# Maréchal criterion with a rigorous lower bound on the Strehl ratio

## Statement

Let a lens have a uniformly transmitting pupil. Let $s$ be the rms wavefront error over the pupil, in units of the wavelength and with the mean (piston) removed, and let

$$\sigma = 2\pi s$$

be the corresponding rms phase error in radians. The Strehl ratio $S$ then has the following properties.

**(a) Lower bound.** If $\sigma^2\le 2$, that is, if $s\le 1/(\sqrt2\,\pi)$, then

$$S\;\ge\;\left[1-\frac{(2\pi s)^2}{2}\right]^2, \tag{1}$$

and the inequality is strict for $s>0$.

**(b) Second-order form.** For an aberration of fixed shape and decreasing size,

$$S = 1-(2\pi s)^2+O(s^4). \tag{2}$$

**(c) Tolerance.** Let $0<S_0<1$ be a required Strehl ratio. Every wavefront with

$$s\le s_{\rm g}=\frac{\sqrt{2\,(1-\sqrt{S_0})}}{2\pi} \tag{3}$$

has $S>S_0$. Setting the second-order form equal to $S_0$ gives the smaller value

$$s_2=\frac{\sqrt{1-S_0}}{2\pi}. \tag{4}$$

For $S_0$ = 0.8 these values are $s_2$ = 1/14.05 and $s_{\rm g}$ = 1/13.67. The tolerance $s=1/14$ lies between them and is therefore sufficient for $S>S_0$. It is a sufficient condition, not a necessary one.

## Premises and conventions

1. The light is monochromatic with vacuum wavelength $\lambda$, the object is a point, and the image field is treated as a scalar.
2. The reference sphere is centred on the chosen image point $O$. The wavefront error $W$ is the optical path difference between the actual wavefront and this sphere, as a function of position in the pupil $P$. It is real and bounded, and $w=W/\lambda$ is its value in waves.
3. Each pupil element of area $dA$ contributes to the field at $O$ an amplitude proportional to $dA$, with the same factor over the whole pupil, and with phase $2\pi w$. This is the meaning of "uniform pupil" here.
4. $S$ is the intensity at $O$ divided by the intensity at $O$ for the same pupil with $W=0$.

Angle brackets denote the average over the pupil, whose area is $A$:

$$\langle g\rangle=\frac1A\int_P g\,dA .$$

The rms error with piston removed is defined by

$$s^2=\big\langle (w-\langle w\rangle)^2\big\rangle=\langle w^2\rangle-\langle w\rangle^2 .$$

Reversing the sign convention for $W$ replaces the field at $O$ by its complex conjugate, apart from a common factor, and leaves both $S$ and $s$ unchanged.

## Proof

### Step 1: the Strehl ratio as a pupil average

By premise 3 the field at $O$ is

$$U=C\int_P e^{2\pi i w}\,dA = CA\,\langle e^{2\pi i w}\rangle ,$$

with a constant $C$. For $W=0$ it is $U_0=CA$. Premise 4 therefore gives

$$S=\frac{|U|^2}{|U_0|^2}=\big|\langle e^{2\pi i w}\rangle\big|^2 . \tag{5}$$

### Step 2: removal of piston

Define the phase error with zero mean,

$$\varphi=2\pi\,(w-\langle w\rangle),\qquad \langle\varphi\rangle=0,\qquad \langle\varphi^2\rangle=(2\pi s)^2=\sigma^2 .$$

The factor $e^{2\pi i\langle w\rangle}$ is constant over the pupil and has modulus 1. It can be taken out of the average in (5) and disappears from the squared modulus:

$$S=\big|\langle e^{i\varphi}\rangle\big|^2=\langle\cos\varphi\rangle^2+\langle\sin\varphi\rangle^2 . \tag{6}$$

Any other constant $c$ could have been subtracted from $w$ without changing $S$. The mean is the best choice for the bound that follows, because

$$\langle(w-c)^2\rangle=s^2+(\langle w\rangle-c)^2$$

is smallest at $c=\langle w\rangle$, and the bound becomes higher as the mean square becomes smaller.

### Step 3: an inequality for the cosine

For every real $t$, the half-angle formula and $|\sin x|\le|x|$ give

$$1-\cos t=2\sin^2\frac t2\le 2\left(\frac t2\right)^2=\frac{t^2}{2},$$

so that

$$\cos t\ge 1-\frac{t^2}{2}. \tag{7}$$

Equality holds only at $t=0$, since $|\sin x|<|x|$ for $x\ne0$. The inequality does not require $t$ to be small.

### Step 4: the lower bound

Put $t=\varphi$ in (7) at each pupil point and average:

$$\langle\cos\varphi\rangle\ge 1-\frac{\langle\varphi^2\rangle}{2}=1-\frac{\sigma^2}{2}. \tag{8}$$

Assume now that $\sigma^2\le2$. The right-hand side of (8) is then non-negative, and squaring two non-negative numbers preserves their order. The term $\langle\sin\varphi\rangle^2$ in (6) is non-negative and can be dropped from a lower bound. Hence

$$S\ge\langle\cos\varphi\rangle^2\ge\left(1-\frac{\sigma^2}{2}\right)^2 ,$$

which is (1).

If $s>0$, then $\varphi$ differs from zero on a part of the pupil with positive area. There (7) is strict, so (8) is strict, and so is its square. This proves (a).

### Step 5: why the bracket must not be negative

Let $w=+1/4$ on one half of the pupil area and $w=-1/4$ on the other half. The mean is zero and $s=1/4$. The two halves contribute $+i$ and $-i$ with equal weight, so (5) gives $S=0$. For this wavefront

$$1-\frac{\sigma^2}{2}=1-\frac{\pi^2}{8}<0,$$

and the square of this number is 0.0546, which exceeds $S=0$. The condition $\sigma^2\le2$ therefore cannot simply be omitted from (a).

### Step 6: the second-order form with its remainder

Write the squared modulus in (6) as a double average over two independent pupil points $p$ and $q$, each running over the whole pupil. With $D=\varphi(p)-\varphi(q)$,

$$S=\langle e^{i\varphi(p)}\rangle\,\langle e^{-i\varphi(q)}\rangle=\langle\!\langle e^{iD}\rangle\!\rangle=\langle\!\langle\cos D\rangle\!\rangle . \tag{9}$$

The sine part vanishes because exchanging $p$ and $q$ reverses the sign of $D$.

An upper bound on the cosine is needed as well. Let

$$g(t)=1-\frac{t^2}{2}+\frac{t^4}{24}-\cos t .$$

Then $g(0)=g'(0)=0$, and

$$g''(t)=-1+\frac{t^2}{2}+\cos t\ge0$$

by (7). Thus $g$ is convex with a horizontal tangent of height zero at $t=0$, and $g(t)\ge0$ for all real $t$. Together with (7),

$$1-\frac{D^2}{2}\le\cos D\le1-\frac{D^2}{2}+\frac{D^4}{24}. \tag{10}$$

The averages of the powers follow from expansion. Since $\langle\varphi\rangle=0$, every term that contains a single factor $\varphi(p)$ or $\varphi(q)$ averages to zero. With $m_4=\langle\varphi^4\rangle$,

$$\langle\!\langle D^2\rangle\!\rangle=2\sigma^2,\qquad \langle\!\langle D^4\rangle\!\rangle=2m_4+6\sigma^4 .$$

Averaging (10) and using (9) gives

$$1-\sigma^2\le S\le1-\sigma^2+\frac{\sigma^4}{4}+\frac{m_4}{12}. \tag{11}$$

Now fix the shape of the aberration. Write $w-\langle w\rangle=\varepsilon f$ with a bounded function $f$ that has zero mean, is not zero almost everywhere, and does not depend on $\varepsilon>0$. Then $s=\varepsilon\langle f^2\rangle^{1/2}$, and the ratio

$$\kappa=\frac{m_4}{\sigma^4}=\frac{\langle f^4\rangle}{\langle f^2\rangle^2}$$

does not depend on $\varepsilon$. The upper limit in (11) becomes

$$S\le1-\sigma^2+\left(\frac14+\frac{\kappa}{12}\right)\sigma^4 . \tag{12}$$

The difference between $S$ and $1-\sigma^2$ thus lies between zero and a fixed multiple of $s^4$. This proves (b).

The lower bound (1) can be compared with the second-order form by expanding the square:

$$\left(1-\frac{\sigma^2}{2}\right)^2=1-\sigma^2+\frac{\sigma^4}{4}. \tag{13}$$

For $0<\sigma^2\le2$ the bound (1) is therefore higher than $1-\sigma^2$ by $\sigma^4/4$. The second-order form underestimates $S$ by at least this amount.

### Step 7: the tolerance

Let $0<S_0<1$ and $r=\sqrt{S_0}$. The bound (1) equals $S_0$ when its non-negative bracket equals $r$:

$$1-\frac{\sigma^2}{2}=r\quad\Longrightarrow\quad\sigma^2=2(1-r).$$

This value is below 2, so the condition in (a) holds, and division of $\sigma$ by $2\pi$ gives (3). On $0\le\sigma^2\le2$ the bound decreases as $\sigma^2$ grows. For $0<s\le s_{\rm g}$ it is therefore at least $S_0$, and the strict form of (a) gives $S>S_0$. For $s=0$ the phase error vanishes almost everywhere and $S=1>S_0$.

The second-order form equals $S_0$ at $\sigma^2=1-S_0=1-r^2$, which gives (4). The two squared phase errors differ by

$$2(1-r)-(1-r^2)=(1-r)^2>0 .$$

Hence $s_2<s_{\rm g}$. The tolerance obtained from the second-order form is on the safe side, and the proof of this uses no assumption that the aberration is small. This completes the proof of (c).

## Consequences

**The required value is reached only beyond $s_{\rm g}$.** If a wavefront has exactly $S=S_0$, then $s>s_{\rm g}$, because every wavefront with $s\le s_{\rm g}$ has $S>S_0$. For $S_0$ = 0.8, a wavefront with $s=1/14$ has a Strehl ratio above the bound 0.8087. The association of $S_0$ with $1/14$ thus belongs to the second-order form. For the Strehl ratio itself, $1/14$ is a sufficient tolerance.

**The rms error gives no converse.** Let $w=0$ on one half of the pupil area and $w=n$ on the other half, with a positive integer $n$. Then $e^{2\pi iw}=1$ everywhere and $S=1$, while $s=n/2$. A large $s$ alone therefore does not imply a low Strehl ratio.

**The peak intensity obeys the same bound.** The highest intensity in any image region that contains $O$ is at least the intensity at $O$. Divided by the same aberration-free intensity, it is therefore at least $S$, and (1) bounds it from below as well.

## Numerical illustration: a quarter wave of defocus at the g-line

Consider a g-line lens at $\lambda$ = 436 nm with a circular, uniform pupil. Its wavefront error is pure defocus in the quadratic form

$$w(\rho)=a\,\rho^2,\qquad 0\le\rho\le1,$$

where $\rho$ is the pupil radius divided by its edge value. The point $O$ is the defocused axial image point to which $w$ refers. The peak-to-valley error is $a=1/4$ wave, or 109.0 nm. The required Strehl ratio is $S_0$ = 0.8.

**Rms error.** With $u=\rho^2$, the pupil average of a function of $\rho^2$ is

$$\langle g\rangle=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 g(\rho^2)\,\rho\,d\rho\,d\theta=\int_0^1 g(u)\,du .$$

Hence $\langle w\rangle=a/2$ and

$$s^2=a^2\int_0^1\left(u-\frac12\right)^2du=\frac{a^2}{12},\qquad s=\frac{a}{2\sqrt3}.$$

For $a=1/4$ this is $s$ = 0.07217 = 1/13.86, or 31.47 nm rms.

**Strehl ratio by direct integration.** From (5),

$$\int_0^1e^{2\pi iau}\,du=e^{i\pi a}\,\frac{\sin\pi a}{\pi a},\qquad S=\left(\frac{\sin\pi a}{\pi a}\right)^2 .$$

**Upper limit.** The shape ratio is

$$\kappa=\frac{\int_0^1(u-\frac12)^4du}{\left[\int_0^1(u-\frac12)^2du\right]^2}=\frac{1/80}{1/144}=\frac95,$$

so the coefficient of $\sigma^4$ in (12) is $\frac14+\frac{3}{20}=\frac25$.

The Strehl ratio $S$ for pure defocus over the uniform circular pupil is plotted against the rms error $s$, together with its lower bound, its upper limit and the second-order form; the horizontal line marks $S_0$ = 0.8. The directly integrated $S$ stays between the two limits, which separate as $s$ grows. The second-order form lies below the lower bound and is the first to fall to $S_0$.

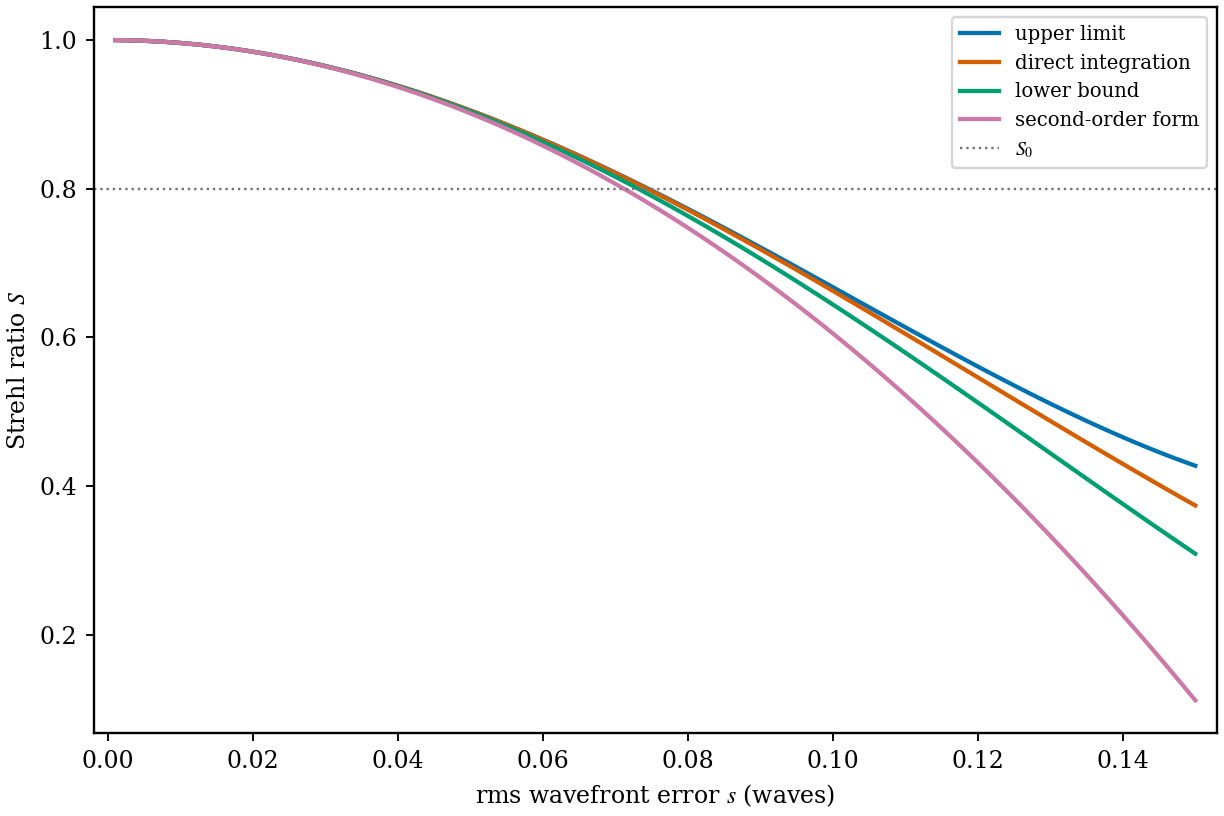

The results for $a=1/4$ are:

| Quantity | Value |
|---|---|
| Second-order form, $1-\sigma^2$ | 0.7944 |
| Lower bound, $(1-\sigma^2/2)^2$ | 0.8050 |
| Strehl ratio, $(\sin\pi a/\pi a)^2$ | 0.8106 |
| Upper limit, $1-\sigma^2+\frac25\sigma^4$ | 0.8113 |

The corresponding rms tolerances at this wavelength are:

| Tolerance | Rms error in nm |
|---|---|
| Second-order value, $s_2\lambda$ | 31.03 |
| $\lambda/14$ | 31.14 |
| Guaranteed value, $s_{\rm g}\lambda$ | 31.89 |

The rms error of 31.47 nm exceeds $\lambda/14$, and the second-order form falls below $S_0$. The rms error is nevertheless smaller than $s_{\rm g}\lambda$, so the lower bound guarantees $S>S_0$. Direct integration confirms this with $S$ = 0.8106.